## Charge left in a full pinned photodiode one microsecond after a laser pulse

### Problem

A rectangular laser pulse fills the pinned photodiode of a model silicon pixel. The transfer gate stays at its off bias during the pulse and during a delay $t_d$ after it; then the stored electrons are read out. Until readout, electrons can leave the photodiode by thermionic emission over the barrier under the transfer gate.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 300 K | given |
| Photoelectrons collected per unit time during the pulse | $G$ | 2 × 10¹⁰ s⁻¹ | given |
| Pulse duration | $t_p$ | 600 ns | given |
| Delay from pulse end to readout | $t_d$ | 1000 ns | given |
| Possible lengthening of the delay | $\delta t$ | 10 ns | given |
| Photodiode capacitance | $C$ | 1 fF | assumed |
| Stationary electron number under illumination at rate $G$ | $N_0$ | 10000 | assumed |

The photodiode is empty when the pulse begins. Find

1. whether the stored number is stationary by the end of the pulse, and the overflow current $I_0$ at switch-off;
2. the law $N(t)$ after switch-off, and the number of electrons left at $t_d$;
3. the residual overflow current at $t_d$, and the extra loss if the delay is longer by $\delta t$;
4. the change in the stored number, at switch-off and at $t_d$, if the laser delivers $2G$ instead of $G$.

### Premises and conventions

The elementary charge $q$ is positive, currents are magnitudes, and $N$ is a continuous mean number. Time $t$ runs from the end of the pulse. The model assumes that

- the potential at the barrier top does not depend on $N$;
- $C$ is constant, so each electron that leaves raises the potential of the well by $q/C$;
- the stored electrons remain in thermal equilibrium among themselves, and the emission current is proportional to $\exp(-q\phi_B/kT)$ with a constant prefactor, where $\phi_B$ is the barrier height in volts seen from the well;
- emitted electrons do not return, and photoelectrons are collected without delay;
- dark generation and recombination are left out.

### Solution

**Overflow current as a function of charge.** Let $\phi_0$ be the barrier height at $N=N_0$. Removing $N_0-N$ electrons raises it to

$$\phi_B=\phi_0+\frac{q}{C}(N_0-N).$$

With $I_0$ the current at $N=N_0$, the emission law becomes

$$I(N)=I_0\exp\!\left(-\frac{N_0-N}{n}\right),\qquad n=\frac{CkT}{q^2}=\frac{kT/q}{q/C}.$$

The number $n$ is the change in stored electrons that changes the current by a factor $e$. Here $kT/q$ = 25.85 mV and $q/C$ = 0.1602 mV per electron, so

$n$ = (25.85 mV)/(0.1602 mV) = 161.4 electrons.

**1. State at the end of the pulse.** In the stationary state every collected electron is balanced by an emitted one, so $I_0=qG$:

$I_0$ = 3.20 nA.

Let $s$ be the time since the pulse began. During the pulse

$$\frac{dN}{ds}=G-G\,e^{(N-N_0)/n}.$$

Put $y=e^{(N-N_0)/n}$ and define

$$\tau=\frac{n}{G}=\frac{CkT}{qI_0}.$$

Then $dy/ds=y(1-y)/\tau$, and the quantity $w=1/y-1$ obeys $dw/ds=-w/\tau$. Since $N=0$ at $s=0$,

$$w(s)=\left(e^{N_0/n}-1\right)e^{-s/\tau},\qquad N_0-N(s)=n\ln[1+w(s)].$$

The time constant is

$\tau$ = 161.4/(2 × 10¹⁰ s⁻¹) = 8.07 ns.

At $s=t_p$ the stored number falls short of $N_0$ by 6.7 × 10⁻⁴ electrons, which is less than one electron. The stored number is stationary to that accuracy, and $N_0$ and $I_0=qG$ are taken as the values at switch-off.

**2. Decay after switch-off.** With the light off, emission is the remaining term:

$$\frac{dN}{dt}=-\frac{I_0}{q}\exp\!\left(-\frac{N_0-N}{n}\right).$$

Let $u=(N_0-N)/n$. Then

$$\frac{du}{dt}=\frac{I_0}{qn}e^{-u}=\frac{e^{-u}}{\tau}
\quad\Longrightarrow\quad
\int_0^u e^{u'}\,du'=\frac{t}{\tau}
\quad\Longrightarrow\quad
e^u=1+\frac{t}{\tau}.$$

Hence

$$\boxed{N(t)=N_0-\frac{CkT}{q^2}\ln\!\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{CkT}{qI_0}}$$

At readout, $t_d/\tau$ = (1000 ns)/(8.07 ns) = 124, and the logarithm is 4.83. The loss is therefore

$N_0-N(t_d)$ = 161.4 × 4.83 = 779 electrons,

and the number left is

$N(t_d)$ = 9221 electrons.

The loss is 7.8 % of the initial charge. It has raised the barrier by $(q/C)(N_0-N)$ = 125 mV.

**3. Residual current and sensitivity to the delay.** Substituting $e^{-u}=1/(1+t/\tau)$ into the emission law gives

$$I(t)=\frac{I_0}{1+t/\tau}.$$

At $t_d$ this is (3.20 nA)/(1 + 124) = 25.6 pA. If readout comes later by $\delta t$, the additional loss is the difference of two values of the decay law:

$$N(t_d)-N(t_d+\delta t)=n\ln\frac{t_d+\delta t+\tau}{t_d+\tau}.$$

For $\delta t$ = 10 ns this is 1.59 electrons. The same lengthening immediately after switch-off, from $t=0$ to $t=\delta t$, would cost $n\ln(1+\delta t/\tau)$ = 130 electrons.

**4. Doubled laser rate.** The barrier and the function $I(N)$ are unchanged, but the stationary current must now be $2qG$. The new stationary number $N_0'$ satisfies

$$2=e^{(N_0'-N_0)/n}\quad\Longrightarrow\quad N_0'=N_0+n\ln 2,$$

and the new time constant is $\tau'=\tau/2$. The pulse is again long enough: because $\ln(1+w)<w$, the shortfall at its end is below $n\exp(N_0'/n-t_p/\tau')$, and this exponent is −86.1, compared with −12.4 at the original rate.

At switch-off the photodiode thus holds $n\ln2$ = 112 electrons more than before. After a time $t$ the difference between the two cases is

$$\Delta N(t)=n\ln2-n\ln\!\left(1+\frac{2t}{\tau}\right)+n\ln\!\left(1+\frac{t}{\tau}\right)
=n\ln\frac{2(1+t/\tau)}{1+2t/\tau}.$$

At $t_d$ it is 0.647 electrons, and it tends to zero as $t/\tau\to\infty$. The fuller photodiode starts with the larger overflow current and loses its excess during the delay. In this model, doubling the laser rate therefore changes the charge read out after one microsecond by less than one electron.

How does the excess charge from the doubled laser rate disappear during the delay? The plot shows the stored number $N(t)$ after switch-off for the rates $G$ and $2G$, with $G$ = 2 × 10¹⁰ s⁻¹, $T$ = 300 K, $C$ = 1 fF and $N_0$ = 10000 held fixed. The curves start on separate plateaus, bend downward around $\tau$ and run together into a common decline that is nearly straight on the logarithmic time axis.

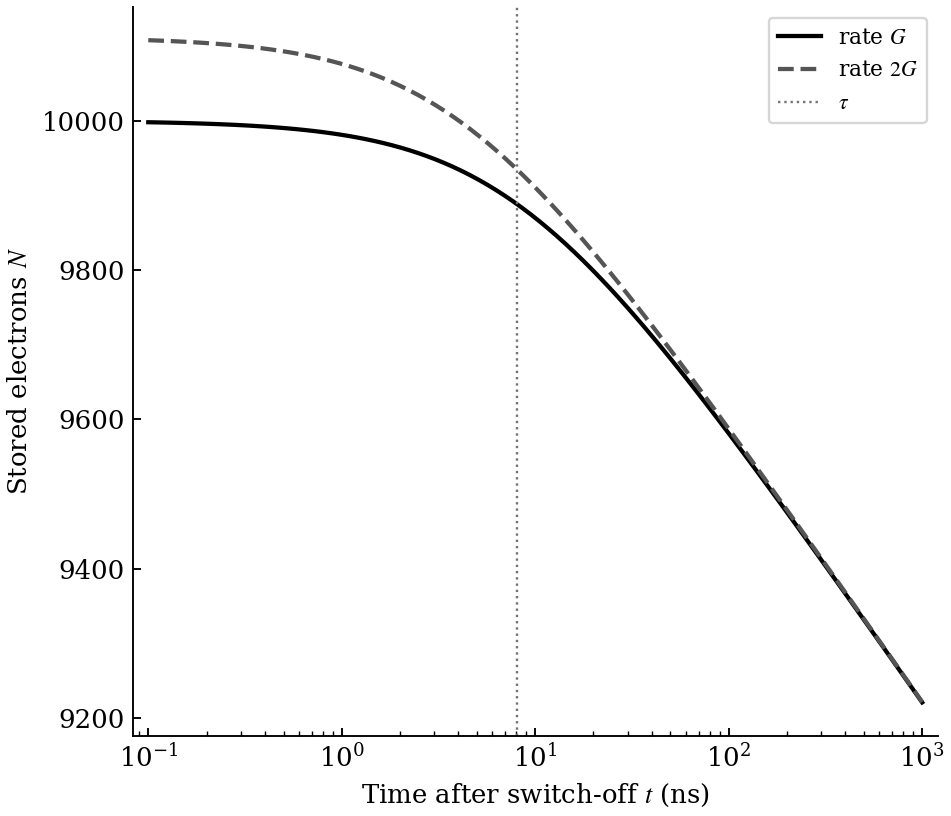

### Results

| Quantity | Value |
|---|---|
| Overflow current at switch-off, $I_0$ | 3.20 nA |
| Time constant, $\tau$ | 8.07 ns |
| Electrons lost by $t_d$ | 779 |
| Electrons left at $t_d$ | 9221 |
| Overflow current at $t_d$ | 25.6 pA |
| Extra loss for a delay longer by $\delta t$ | 1.59 electrons |
| Gain from doubling $G$, at switch-off | 112 electrons |
| Gain from doubling $G$, at $t_d$ | 0.647 electrons |